# How fast does velocity rescaling turn a vibrating molecule into a flying ice cube?

I model a single N₂ molecule classically, as a free centre of mass plus one harmonic stretch. After every interval $\tau$ I multiply all velocities by the factor that resets the kinetic energy to $K_0$. The vibration dies away and the molecule flies off with all the energy, although the factor is sometimes above one and sometimes below. Why do the two cases not cancel? Is the growth of the translational energy exponential, and how does it scale with $\tau$, the temperature and the starting state?

---

## Answer

The factors multiply, so their logarithms add, and Jensen's inequality makes the mean logarithm positive when the mean total energy is stationary. This gives exponential growth while translation holds a small enough share of the energy. In the last stage the vibrational energy falls as $1/t$, except at resonant intervals, where the drift can stop.

### Model and dimensional analysis

Let the stretch $x$ have reduced mass $\mu$ and potential energy $\mu\omega^2x^2/2$, and let $K_t>0$ be the kinetic energy of the centre of mass. The molecule does not rotate, and between rescalings it follows Newton's equations without integration error. Each rescaling, or *event*, multiplies all velocities by $\lambda=\sqrt{K_0/K}$, where $K$ is the total kinetic energy just before it. Define

$$q=x\sqrt{\frac{\mu\omega^2}{2K_0}},\qquad p=\dot x\sqrt{\frac{\mu}{2K_0}},\qquad s=\frac{K_t}{K_0},\qquad \theta=\omega\tau ,$$

with $q,p,s$ taken just after an event, so that $s+p^2=1$. One interval turns $(q,p)$ into

$$\tilde q=q\cos\theta+p\sin\theta,\qquad \tilde p=p\cos\theta-q\sin\theta .$$

With $\delta=K/K_0-1$, the interval and the following event together give

$$\delta=\tilde p^2-p^2=q^2-\tilde q^2,\qquad (q,p,s)\to\left(\tilde q,\ \frac{\tilde p}{\sqrt{1+\delta}},\ \frac{s}{1+\delta}\right).\tag{1}$$

The masses and $K_0$ have dropped out. Every drift time is therefore $1/\omega$ times a function of $\theta$ and the scaled starting state, and at a fixed scaled start it is independent of temperature. Adding $\pi$ to $\theta$ flips the signs of $\tilde q$ and $\tilde p$, and reversing $\theta$ is equivalent to reversing $p$. The range $0\le\theta\le\pi/2$ thus covers all behaviour per event.

### Where Jensen's inequality enters

Define $g(\delta)=\delta-\ln(1+\delta)$, which is positive for $\delta\ne0$. Each event adds $\ln\lambda^2=-\delta+g(\delta)$ to $\ln s$. By (1) the sum of the $\delta$ telescopes, so the average over $n$ events is

$$\Lambda\equiv\langle\ln\lambda^2\rangle=\frac{q_n^2-q_0^2}{n}+\langle g\rangle .\tag{2}$$

The total energy after an event is $K_0(1+q^2)$. If its mean is stationary, the first term vanishes, $\langle K\rangle=K_0$, and

$$\Lambda=\langle g\rangle=\frac{\operatorname{var}K}{2K_0^2}-\frac{\langle\delta^3\rangle}{3}+\dots,\tag{3}$$

where the series requires $|\delta|<1$. The positivity of $\langle g\rangle$ is Jensen's inequality, $\langle\ln K\rangle<\ln\langle K\rangle$ for a fluctuating $K$. Translation then grows as $e^{\Lambda n}$. Any other quantity that is conserved between events and quadratic in the velocities, such as the squared angular momentum of a rotating molecule, gains the same factor $\lambda^2$ per event.

Since $s\le1$, a constant positive $\Lambda$ cannot last. To follow the whole process, use

$$W=q^2-\ln s=q^2-\ln(1-p^2),\qquad \Delta W=-g(\delta),\tag{4}$$

where the change per event follows from (1). Because $W$ is non-negative and never increases, the sum of all the $g$ is at most the initial value $W_0$, and hence $\delta\to0$.

Write $q=\sqrt\varepsilon\sin\phi$ and $p=\sqrt\varepsilon\cos\phi$, where $\varepsilon\le W$ is the vibrational energy in units of $K_0$. Then

$$\delta=-\varepsilon\sin\theta\,\sin(2\phi+\theta).\tag{5}$$

As $\delta\to0$ the events tend to the identity, so the argument of the last sine advances by $2\theta$ each time. Two successive sines cannot both tend to zero unless $\sin2\theta=0$. For every other interval, $\varepsilon\to0$ and $s\to1$: the flying ice cube is the final state. At $\theta=0$ modulo $\pi$ no state drifts, and at $\theta=\pi/2$ the states with $q^2=p^2$ do not.

### Large W: exponential growth

Suppose $s\ll\tilde p^2$ at every event. To zeroth order in $s$, we have $p=\pm1$, and the vibration evolves independently of the translation. Put $c=\cos\theta$ with $0<c<1$, and $r=p\tilde p=c-pq\sin\theta$, so that $K/K_0=r^2$. The map (1) gives the next value $r'$ as

$$r'+1=\begin{cases}c\,(r+1), & r>0,\\ 2(1+c)-c\,(r+1), & r<0.\end{cases}$$

A cycle of $m$ events, with $r$ negative at the last one alone, is

$$r_j=\frac{2(1+c)\,c^{\,j}}{1+c^m}-1,\qquad j=0,\dots,m-1,$$

where the signs of the last two values require $c^{m-1}(2+c)<1<c^{m-2}(2+2c-c^2)$. Such a cycle attracts nearby starts, since each event shrinks a small deviation by the factor $c$; where two values of $m$ qualify, the start decides which cycle is reached. On a cycle the energy is periodic, so the premise of (3) holds and $\Lambda=-\langle\ln r^2\rangle$ is constant.

**Near a quarter period.** For $c<\sqrt2-1$ there is a cycle with $m=2$, on which $\delta$ alternates between $\pm d$, with $d=4c(1-c^2)/(1+c^2)^2$. On this cycle

$$\Lambda=-\tfrac12\ln(1-d^2)=\frac{d^2}{2}+\frac{d^4}{4}+\dots=8c^2+16c^4+\dots\tag{6}$$

Here $\operatorname{var}K/K_0^2=d^2$, so the variance formula is the leading term, with relative correction $d^2/2$.

**Short intervals.** As $\theta\to0$, $c^m\to1/3$ and $m\simeq2\ln3/\theta^2$. The values of $r$ fall from 2 to 0, evenly spaced in $\ln(1+r)$. Provided the last two obey $\bigl|\ln|r|\bigr|\ll m$, the sum becomes an integral:

$$\Lambda\to\Lambda_0=-\frac{2}{\ln3}\int_0^2\frac{\ln r}{1+r}\,dr .$$

This gives $\Lambda_0$ = 1.23 per event. The same weight gives $\operatorname{var}K/2K_0^2=2/(3\ln3)$ = 0.607; the two differ because $\delta$ ranges from $-1$ to $3$, outside the range of the series. On this cycle $|q|$ reaches $1/\theta$. Since $s=e^{q^2-W}$, translation ceases to be small when $W$ has fallen to about $\theta^{-2}$.

### Small W: algebraic decay

Here $W=\varepsilon+O(\varepsilon^2)$. By (5), the phase-dependent part of $\delta^2$ is proportional to $\cos(4\phi+2\theta)$, whose argument advances by $4\theta$ per interval. An event shifts $\phi$ by an amount of order $W\sin\theta$. For $W\ll|\cos\theta|$ this shift is small against the distance of $4\theta$ from a multiple of $2\pi$, and we can average over the phase. Then $\langle\delta^2\rangle=\tfrac12W^2\sin^2\theta$, and (4) gives

$$\frac{dW}{dn}=-\frac{W^2\sin^2\theta}{4},\qquad W_n=\frac{W_0}{1+\tfrac14nW_0\sin^2\theta}.\tag{7}$$

The phase average of $\ln s$ is $-W/2$, so its growth per event is

$$\Lambda=\frac{W^2\sin^2\theta}{8}=\frac{\operatorname{var}K}{4K_0^2}.$$

This is half the stationary value (3). The mean of $q^2$ is $W/2$ and is falling, so the first term of (2) cancels half of the second.

For $W\ll|\cos\theta|$, the time needed to halve $W$ is therefore

$$t_{1/2}=\frac{4\tau}{W\sin^2\theta}.\tag{8}$$

Its dependence on the interval has three parts:

- For $\theta\ll1$, $t_{1/2}=\dfrac{4}{\omega^2\tau W}\left(1+\dfrac{\theta^2}{3}+\dots\right)$. Rescaling more often slows the drift.
- For $\theta\gg1$, $t_{1/2}$ is bounded below by $4\tau/W$, which grows linearly with $\tau$. Near a resonance, $\theta=k\pi+\eta$ with $k$ a positive integer and $|\eta|\ll1$, it equals $\dfrac{4\tau}{W\eta^2}\left(1+\dfrac{\eta^2}{3}+\dots\right)$.
- The crossover is the minimum of (8), that is, of $\theta/\sin^2\theta$. It lies at the first positive root of $\tan\theta=2\theta$, which is $\theta_*$ = 1.17.

### Short intervals: joining the two ends

Take $\theta\ll1$ and $\theta\sqrt W\ll1$, so that $\delta\simeq-2\theta qp$ is small. To first order in $\theta$, the map (1) becomes a flow in $u=\omega t$:

$$\frac{dq}{du}=p,\qquad \frac{dp}{du}=-q\,(1-p^2).$$

This flow conserves $W$, so continuous rescaling produces no drift. The drift comes from the second-order term $g\simeq2\theta^2q^2p^2$. Averaging it over an orbit, with time weight $dq/p$, gives

$$\frac{dW}{dt}=-\frac{2A(W)}{t_0},\qquad t_0=\frac1{\omega^2\tau},\qquad A=\frac{\int_0^{\sqrt W}q^2p\,dq}{\int_0^{\sqrt W}dq/p},\tag{9}$$

where $p=\sqrt{1-e^{-v}}$ and $v=W-q^2$. The interval now enters through the single time $t_0$.

**For $W\ll1$,** put $q=\sqrt W\sin\chi$ and expand $p\simeq\sqrt v\,(1-v/4)$. The numerator is $(\pi W^2/16)(1-W/8)$ and the denominator is $(\pi/2)(1+W/8)$, so

$$A=\frac{W^2}{8}\left(1-\frac W4+\dots\right).$$

The time to fall from $W_1$ to $W$ is then $t_0\,[\,4/W-4/W_1+\ln(W_1/W)\,]$, which adds a logarithmic correction to (7).

**For $W\gg1$,** $p$ is close to 1 except in a layer at the turning point, where $v$ is of order one and $|dq|\simeq dv/(2\sqrt W)$. The layer contributes through

$$\int_0^\infty\left(\frac1p-1\right)dv=2\ln2,\qquad\int_0^\infty(p-1)\,dv=2\ln2-2 .$$

The denominator becomes $\sqrt W\,(1+\ln2/W)$ and the numerator $\tfrac13W^{3/2}\,[1-3(1-\ln2)/W]$. Therefore

$$A\simeq\frac{W-b}{3},\qquad b=3-2\ln2,\qquad W-b\propto e^{-2t/3t_0}.$$

In this regime $s$ swings between $e^{-W}$ at $q=0$ and 1 at the turning points. To leading order $\langle q^2\rangle=W/3$, so $\langle\ln s\rangle=-2W/3$ and $\Lambda=\tfrac23\langle g\rangle$.

The leading forms $W^2/8$ and $W/3$ cross at $W=8/3$. At the other end, $W=\theta^{-2}$, the loss per event $2\theta^2W/3$ is of order one, as is $\Lambda_0$. For $\theta\ll1$ there are thus three regimes:

| Range | Loss of $W$ per event, $\langle g\rangle$ | $\Lambda/\langle g\rangle$ | Behaviour |
|---|---|---|---|
| $W\gg\theta^{-2}$, on the cycle | $\Lambda_0$ | $1$ | $s$ grows exponentially |
| $8/3\ll W\ll\theta^{-2}$ | $2\theta^2W/3$ | $2/3$ | $W$ decays exponentially |
| $W\ll8/3$ | $\theta^2W^2/4$ | $1/2$ | $W$ decays as $4t_0/t$ |

### Numbers for a model N₂ molecule

Take atoms of mass 14 amu and an assumed angular frequency $\omega$ = 4.4 × 10¹⁴ s⁻¹; the results below belong to this model. Assigning $k_BT/2$ to each of the four velocity components gives $K_0=2k_BT$ = 51.7 meV at 300 K. Then $q=1$ is a stretch of 2.71 pm, and the final speed of the molecule is 597 m/s. Both scale as $\sqrt T$.

**Exponential stage.** An interval of 3.4 fs gives $c$ = 0.0747 and $d$ = 0.294. On the cycle with $m=2$, equation (6) yields $\Lambda$ = 0.0452 per event, against 0.0432 from the variance term alone. The translational energy grows by a factor $e$ every 75.2 fs.

**Frequent rescaling.** An interval of 0.1 fs gives $\theta$ = 0.0440 and $t_0$ = 51.7 fs, with the upper crossover at $\theta^{-2}$ = 517. Start at $q=0$ with $s$ = 0.001, so that $W_0$ = 6.91 and $\theta\sqrt{W_0}$ = 0.116. Numerical integration of (9) reaches the lower crossover, $W=8/3$, after 109 fs. It reaches $W$ = 0.01 after 21.0 ps.

**Final stage.** From $W$ = 0.01, equation (8) gives these halving times:

| $\tau$ (fs) | $\theta$ | $t_{1/2}$ (ps) |
|---|---|---|
| 0.1 | 0.0440 | 20.7 |
| 1 | 0.440 | 2.20 |
| 2.65 | 1.17 | 1.25 |
| 10 | 4.40 | 4.42 |
| 100 | 44 | 1.28 × 10⁵ |
| 110 | 48.4 | 48.1 |

The smallest $|\cos\theta|$ among these rows is 0.290, so each meets the premise $W\ll|\cos\theta|$. The third row is the minimum of (8), at $\theta_*$. The interval of 100 fs lies just $\eta$ = 0.0177 from the resonance $\theta=14\pi$, which makes its halving time 2660 times that at 110 fs.

Equation (8) sets the halving time in the final stage, plotted here for $W$ = 0.01 and the model's $\omega$ at intervals below the first resonance, $\tau=\pi/\omega$ = 7.14 fs. The curve follows $4/(\omega^2\tau W)$ at short intervals, passes through its minimum of 1.25 ps at $\tau$ = 2.65 fs, and rises steeply towards the resonance. It touches the bound $4\tau/W$ at $\theta=\pi/2$, but in a narrow range around that point the premise $W\ll|\cos\theta|$ fails and (8) does not apply.

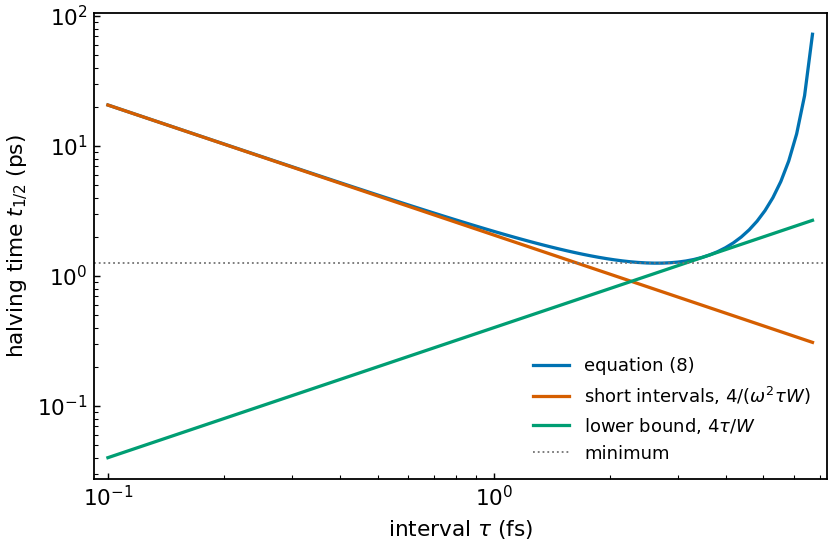

